Commutator integrals as centre derivatives: the Klopper–Rohse form

1. Premises and conventions

An explicitly correlated wave function contains a correlation factor f, a function of the distance between two electrons. We derive the integrals of the commutator of f with the kinetic energy from the integrals of f itself, by differentiating with respect to the positions of the basis functions.

Atomic units are used, with lengths in bohr and energies in hartree. The electrons are at the points r₁ and r₂, their distance is r₁₂ = |r₁ − r₂|, and ∇₁ is the gradient with respect to r₁. The square of a vector means its scalar product with itself. The kinetic energy operator of electron 1 is T₁ = −½∇₁², and the commutator is ordered as [f,T₁] = fT₁ − T₁f.

Premise 1. Each basis function is a single real, unnormalised Cartesian Gaussian, called a primitive:

  χa(r) = (x − A_x)^i (y − A_y)^j (z − A_z)^k exp(−α|r − A|²).   (1)

Here A is the centre, α > 0 is the exponent, and i, j, k are non-negative integers. An s function has i = j = k = 0, and a p_z function has i = j = 0 and k = 1. The functions χb, χc, χd have centres B, C, D and exponents β, γ, δ.

Premise 2. The factor f(r₁₂) is real and twice continuously differentiable for r₁₂ ≥ 0, with one-sided derivatives at zero. The functions f, f′ and f″ grow no faster than a power of r₁₂. The slope f′(0) may differ from zero, so f may have a cusp where the electrons meet.

Premise 3. The four centres are independent variables. When two functions sit on the same atom, their centres are set equal after all derivatives have been taken.

Integrals are written in charge-cloud order, with electron 1 on the left and electron 2 on the right:

  (ab|O|cd) = ∫∫ χa(r₁) χc(r₂) O χb(r₁) χd(r₂) d³r₁ d³r₂.   (2)

The operator O acts on everything to its right. We abbreviate

  I = (ab|f|cd),   J = (ab|[f,T₁]|cd).

From here on, χa and χb have the argument r₁, and χc and χd have the argument r₂.

2. The commutator as a differential operator

For a smooth function ψ the product rule gives

  ∇₁²(fψ) = (∇₁²f)ψ + 2∇₁f·∇₁ψ + f∇₁²ψ.

In [f,T₁]ψ = −½f∇₁²ψ + ½∇₁²(fψ) the second derivatives of ψ cancel, leaving

  [f,T₁]ψ = ½(∇₁²f)ψ + ∇₁f·∇₁ψ.   (3)

Let e = (r₁ − r₂)/r₁₂ be the unit vector from electron 2 to electron 1. The gradient and Laplacian of a radial function are

  ∇₁f = f′e,   ∇₁²f = f″ + 2f′/r₁₂.   (4)

The Laplacian contains no delta function at r₁ = r₂, because the flux of ∇₁f through a sphere of radius ε about that point is 4πε²f′(ε), which vanishes with ε. The singularity 1/r₁₂ is integrable in three dimensions, so J exists. For the linear factor f = r₁₂,

  [r₁₂,T₁] = 1/r₁₂ + e·∇₁.   (5)

Equation (5) shows what the commutator does in the Schrödinger equation. Take the function (1 + ½r₁₂)φ, with φ a smooth function of both positions. The total kinetic energy acts on it as

  (T₁ + T₂)(1 + ½r₁₂)φ = (1 + ½r₁₂)(T₁ + T₂)φ − ½[r₁₂,T₁ + T₂]φ.

By (5) and its counterpart for electron 2, the last term contains −φ/r₁₂. This cancels the singular part +φ/r₁₂ that the Coulomb repulsion produces from the same function.

3. From electron derivatives to centre derivatives

The first step moves the Laplacian off the correlation factor. By definition,

  J = ½ ∫∫ [χa∇₁²(fχb) − χa f ∇₁²χb] χcχd d³r₁ d³r₂.

Hold r₂ fixed and apply Green's second identity to χa and fχb, in the region between a small sphere of radius ε about r₂ and a large outer sphere. The surface integrand is the normal component of χa∇₁(fχb) − fχb∇₁χa.

On the outer sphere its integral vanishes as the radius grows, since the Gaussians fall faster than any power. On the inner sphere the integrand is bounded by Premise 2 and the area is 4πε², so this integral vanishes as ε → 0. Hence

  ∫ χa∇₁²(fχb) d³r₁ = ∫ (∇₁²χa) fχb d³r₁,

and the commutator integral becomes

  J = ½ ∫∫ [(∇₁²χa)χb − χa(∇₁²χb)] f χcχd d³r₁ d³r₂.   (6)

The second step replaces the electron coordinate by the centres. By (1), χa depends on r₁ and A through the difference r₁ − A. Therefore ∇₁χa = −∇_Aχa, where ∇_A is the gradient with respect to A. Differentiating again removes the sign: ∇₁²χa = ∇_A²χa. Likewise ∇₁²χb = ∇_B²χb.

By Premise 3, no other factor in (6) depends on A or B. Each centre derivative of a Gaussian is a polynomial times a Gaussian. For centres in any bounded region, the differentiated integrands are thus bounded by one integrable function, and the derivatives may be taken outside the integral:

  (ab|[f,T₁]|cd) = ½(∇_A² − ∇_B²)(ab|f|cd).   (7)

4. Pair coordinates

We now separate a rigid shift of the pair χaχb from a change of its internal separation. Define the total exponent p, the weighted centre P and the separation vector R:

  p = α + β,   P = (αA + βB)/p,   R = A − B.   (8)

The inverse relations are A = P + (β/p)R and B = P − (α/p)R. The gradient ∇_P is taken at fixed R, and ∇_R at fixed P. The chain rule applied to (8) gives

  ∇_A = (α/p)∇_P + ∇_R,   ∇_B = (β/p)∇_P − ∇_R.   (9)

These operators have constant coefficients and commute, so they can be squared like ordinary vectors:

  ∇_A² = (α/p)²∇_P² + 2(α/p)∇_P·∇_R + ∇_R²,
  ∇_B² = (β/p)²∇_P² − 2(β/p)∇_P·∇_R + ∇_R².

In the difference, ∇_R² cancels. The coefficient of ∇_P² is (α² − β²)/p² = (α − β)/p, and that of ∇_P·∇_R is 2(α + β)/p = 2. With the factor ½ from (7), we obtain the Klopper–Rohse form:

  (ab|[f,T₁]|cd) = [((α − β)/(2p))∇_P² + ∇_P·∇_R](ab|f|cd).   (10)

It holds under Premises 1 to 3. The powers i, j, k did not enter the derivation, so the same operator serves for every angular momentum.

5. The meaning of the two terms

Write Ω = χaχb for the charge cloud of electron 1. At fixed R, a change of P shifts A and B by the same vector, so Ω depends on r₁ and P through r₁ − P. It follows that ∇_PΩ = −∇₁Ω and ∇_P²Ω = ∇₁²Ω. Integration by parts, with surface terms that vanish as in Section 3, transfers these derivatives to f:

  ∇_P I = (ab|∇₁f|cd),   ∇_P² I = (ab|∇₁²f|cd).   (11)

In (11), ∇₁f and ∇₁²f are multiplying functions. The first term of (10) is therefore an ordinary two-electron integral over the function f″ + 2f′/r₁₂. For the exponential factor f = exp(−κr₁₂) with κ > 0, this function is (κ² − 2κ/r₁₂)f. For f = r₁₂ it is 2/r₁₂, and (10) becomes

  (ab|[r₁₂,T₁]|cd) = ((α − β)/p)(ab|1/r₁₂|cd) + ∇_P·∇_R (ab|r₁₂|cd).   (12)

We call the two terms on the right J₁ and J₂. The term J₁ is the electron repulsion integral multiplied by a ratio of exponents.

The repulsion integral has weight 1 in (5) but weight (α − β)/p in (12). A second route to (10) accounts for the difference. Solving (9) gives ∇_R = (β∇_A − α∇_B)/p, so that

  ∇_RΩ = (αχa∇₁χb − βχb∇₁χa)/p.

Adding (β/p)∇₁Ω cancels the term in χb∇₁χa and leaves

  χa∇₁χb = (β/p)∇₁Ω + ∇_RΩ.

Insert this in the integral of (3). After integration by parts, the piece (β/p)∇₁Ω·∇₁f becomes −(β/p)Ω∇₁²f. The total weight of Ω∇₁²f is then ½ − β/p = (α − β)/(2p). By (11), the remaining piece ∇_RΩ·∇₁f integrates to ∇_P·∇_R I. This reproduces (10), and it shows that part of the gradient term in (5) has been absorbed into J₁.

6. Symmetry, electron 2 and contracted functions

Exchanging χa and χb reverses the sign of the bracket in (6), whereas exchanging χc and χd changes nothing:

  (ba|[f,T₁]|cd) = −(ab|[f,T₁]|cd),
  (ab|[f,T₁]|dc) = (ab|[f,T₁]|cd).

In particular, J vanishes when χa and χb are the same function.

For electron 2, define q = γ + δ, Q = (γC + δD)/q and S = C − D. Since f is symmetric in the two electrons, the same steps give

  (ab|[f,T₂]|cd) = [((γ − δ)/(2q))∇_Q² + ∇_Q·∇_S](ab|f|cd).

A contracted function is a fixed linear combination of primitives on one centre. The operator in (7) contains no exponent, so by linearity (7) holds for contracted functions as it stands. In (10) both the coefficient and the point P depend on the exponents, so that form is applied to each pair of primitives before the sum is taken.

7. Closed form for four s functions

Completing the square gives the Gaussian product rule,

  α|r − A|² + β|r − B|² = p|r − P|² + μR²,   μ = αβ/p.   (13)

For s functions the cloud of electron 1 is thus exp(−μR²) exp(−p|r₁ − P|²). That of electron 2 is exp(−νS²) exp(−q|r₂ − Q|²), with ν = γδ/q.

Substitute r₁ = r₂ + u. As functions of r₂, the two clouds are Gaussians centred at P − u and Q. Using (13) again and integrating over r₂ gives the factor

  [π/(p + q)]^(3/2) exp(−ρ|u − X|²),

where ρ = pq/(p + q) and X = P − Q. The integral over f then separates into a function of R and a function of X:

  I = K G(X),   (14)
  K = [π²/(pq)]^(3/2) exp(−μR² − νS²),
  G(X) = (ρ/π)^(3/2) ∫ f(|u|) exp(−ρ|u − X|²) d³u.

Thus G is the average of f over a normalised Gaussian centred at X. It is smooth and depends on the length of X alone. We write V for the average of 1/|u| and U for the average of |u|.

Both are handled with the Boys functions,

  Fₙ(w) = ∫₀¹ t^(2n) exp(−wt²) dt.   (15)

Differentiation under the integral sign, and integration of the t derivative of t^(2n+1) exp(−wt²) from 0 to 1, give respectively

  dFₙ/dw = −Fₙ₊₁,   (2n + 1)Fₙ − 2wFₙ₊₁ = exp(−w).   (16)

To find V, write 1/|u| as (2/√π) times the integral of exp(−τ²u²) over τ from 0 to ∞. The integral over u follows from (13):

  V = (2/√π) ∫₀^∞ [ρ/(ρ + τ²)]^(3/2) exp[−ρτ²X²/(ρ + τ²)] dτ.

The substitution t = τ/√(ρ + τ²), with dt = ρ(ρ + τ²)^(−3/2) dτ, turns this into

  V = λF₀(w),   λ = 2√(ρ/π),   w = ρX².   (17)

For J₂ we need the gradient of U with respect to X. At fixed Q we have ∇_P = ∇_X, so (11) requires ½∇_X²U = V. The solution for the gradient is

  ∇_X U = λ(F₀ − F₁)X.   (18)

To prove it, take the divergence of (F₀ − F₁)X and use (16):

  3(F₀ − F₁) + 2w(F₂ − F₁) = 2F₀ + (F₀ − 2wF₁) − (3F₁ − 2wF₂) = 2F₀.

The last equality holds because both brackets equal exp(−w). The two sides of (18) are therefore smooth, spherically symmetric radial fields, and by (17) they have the same divergence. By the divergence theorem they have the same flux through every sphere about X = 0, so they are equal.

In (14), ∇_R acts on K and gives −2μRK, while ∇_P acts on G. The two terms of (12) for four s functions are then

  J₁ = ((α − β)/p) KλF₀,
  J₂ = −2λμK(R·X)(F₀ − F₁).   (19)

8. A p function and an s function on one centre

A p_z function is a centre derivative of an s function:

  (z − A_z) exp(−α|r − A|²) = (1/(2α)) ∂/∂A_z exp(−α|r − A|²).

This derivative commutes with the operator in (10), so it can be applied to each term of (19) separately. By (9),

  ∂/∂A_z = (α/p) ∂/∂X_z + ∂/∂R_z.

Following Premise 3, we differentiate first and set R = 0 afterwards.

In the repulsion integral KλF₀, the derivative ∂K/∂R_z = −2μR_zK vanishes at R = 0. The other derivative is ∂F₀/∂X_z = −2ρX_zF₁, by (16). With z and s labelling the two types of function,

  (zs|1/r₁₂|ss) = −Kλ(ρ/p)X_zF₁.   (20)

In J₂, every term that keeps the factor R·X, or a component of R, vanishes at R = 0. What survives is the derivative of R·X with respect to R_z, which is X_z. With μ/α = β/p we find

  J₁ = −((α − β)/p) Kλ(ρ/p)X_zF₁,
  J₂ = −Kλ(β/p)X_z(F₀ − F₁).   (21)

Since F₀ > F₁ by (15), J₂ differs from zero whenever X_z does, although the two functions share a centre.

9. Numerical illustration: s and p functions on carbon in CH₄

Take a model of CH₄ with an assumed regular tetrahedral geometry and an assumed carbon–hydrogen distance L = 2.0 bohr. The carbon atom is at the origin, and one hydrogen atom lies on the positive z axis.

For electron 1, χa is a p_z function on carbon with assumed exponent α = 0.9 bohr⁻², and χb is an s function on carbon with assumed exponent β = 0.3 bohr⁻². For electron 2, χc and χd are the same s function on the axial hydrogen, with assumed exponent γ = δ = 0.4 bohr⁻². All results below belong to this model.

The geometry gives R = S = 0, P = 0 and Q = (0, 0, L), so X_z = −L and w = ρL². Each function is normalised to unity by a constant factor:

  N_a = 2√α (2α/π)^(3/4),   N_b = (2β/π)^(3/4),   N_c = N_d = (2γ/π)^(3/4).

Their product N multiplies every integral. With q = 2γ it replaces K in (20) and (21) by

  NK = 2√α [2√(αβ)/p]^(3/2).

The Boys functions follow from F₀ = ½√(π/w) erf(√w), which is (15) for n = 0, and from F₁ = [F₀ − exp(−w)]/(2w), which is (16). In atomic units the intermediate quantities are

  p = 1.20
  q = 0.800
  ρ = 0.480
  w = 1.92
  λ = 0.78176
  NK = 1.5291
  F₀ = 0.60757
  F₁ = 0.12004

Equation (20) gives the normalised repulsion integral 0.11480 hartree, and its weight in (12) is (α − β)/p = 0.500. Equation (21) then gives

  J₁ = 0.05740 hartree·bohr,
  J₂ = 0.29140 hartree·bohr,
  J = J₁ + J₂ = 0.34880 hartree·bohr.

The mixed derivative ∇_P·∇_R supplies 83.5 % of the total, with both functions of electron 1 on the carbon atom. Exchanging the s and p functions gives -0.34880 hartree·bohr, by Section 6.

The term J₂ rises to a plateau as the s functions of electron 2 move away from the carbon atom, whereas J₁ passes through a low maximum and then decays as 1/L². The plot shows both terms of (21) and their sum against L, with the exponents held at α = 0.9 bohr⁻², β = 0.3 bohr⁻² and γ = δ = 0.4 bohr⁻². At large distance ∇U becomes a unit vector, so J approaches NKβ/p = 0.382 hartree·bohr, a limit that comes from the mixed derivative alone.

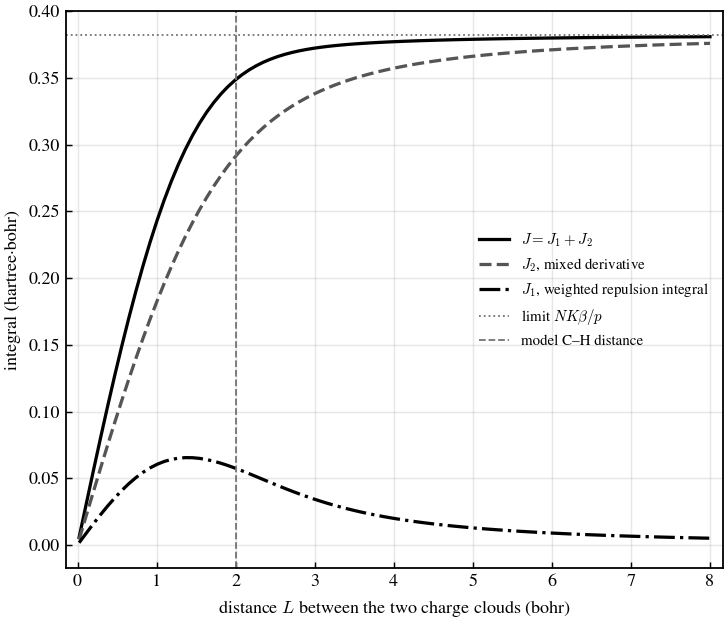

The four bond vectors of a regular tetrahedron sum to zero, so each of the other three hydrogen atoms has the z coordinate −L/3. Moving the cloud of electron 2 to one of them leaves w unchanged and makes X_z = L/3. The integral becomes −J/3 = -0.11627 hartree·bohr, and the sum over the four hydrogen atoms is zero.

As a check on the axial value, we evaluate the operator form (5) without centre derivatives. Integration over the normalised cloud of electron 2 turns 1/r₁₂ into V and e into ∇U. These are given by (17) and (18), with q in place of ρ and r₁ − Q in place of X. Since ∇₁χb = −2βr₁χb,

  J = N_aN_b ∫ z₁ exp(−pr₁²) [V − 2βr₁·∇U] d³r₁.

In spherical coordinates about Q, the angular integral is that of a polynomial times an exponential and is done in closed form. Numerical quadrature of the remaining radial integral gives 0.34880 hartree·bohr, equal to the value from the centre derivatives.